# The frequency of the added charge

The authors smooth the electron density of a frozen sodium atom inside a sphere of radius 2.5 bohr, then add 7.8 electrons to restore the sphere's true charge. In their van der Waals functional, each bit of charge responds at long range like an oscillator, whose frequency $\omega$ is set by the total density and its gradient at that point. From the half-height of the violet curve in panel (b), they conclude that the added charge has a frequency of 2.4 Ha.

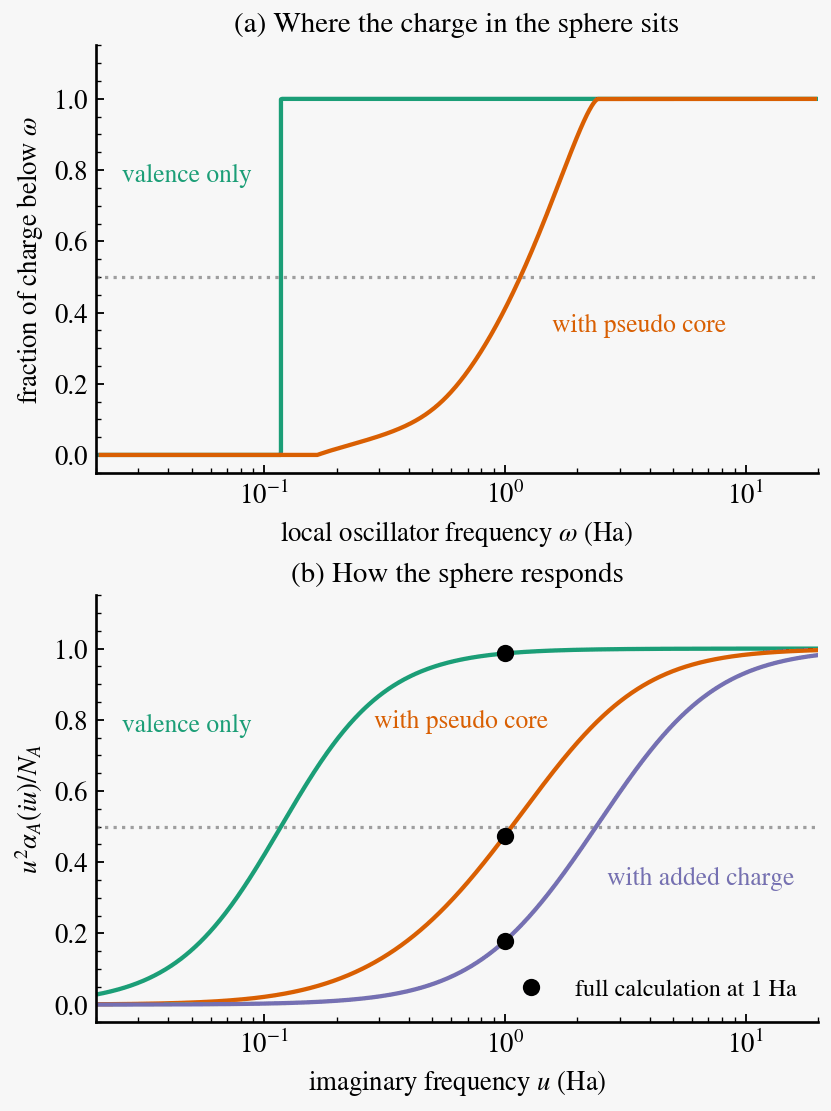

This conclusion does not follow from the figure alone. Panel (b) shows the polarisability $\alpha_A(iu)$ of the sphere, scaled by $u^2$ and by the charge $N_A$ inside. If all the charge had one frequency, the curve would be

$$\frac{u^2\alpha_A(iu)}{N_A}=\frac{u^2}{u^2+\omega^2},$$

and its half-height would indeed give $\omega$. The teal curve obeys this rule: its half-height lies directly below the step in panel (a).

The violet curve can be tested in the same way. With $\omega=2.4$ Ha, the formula gives $1/(1+2.4^2)\approx0.15$ at $u=1$ Ha. Please compare this with the lowest black dot on that vertical. The difference requires some charge below 2.4 Ha, and the half-height can then stay at 2.4 Ha only if other charge lies above it. The value is thus an effective frequency of a spread-out distribution.

Nor does that distribution belong to the added charge alone. The sphere already held 2.3 electrons, and the addition changes their frequencies too, because it changes the density around them. The violet curve contains both groups.

I ask the authors for two things:

1. A violet curve in panel (a), showing how the charge is distributed over $\omega$ after the addition.
2. The same distribution split into added and original charge, using their shares of the density at each radius.

Until then, 2.4 Ha should be described as the half-response frequency of the whole sphere.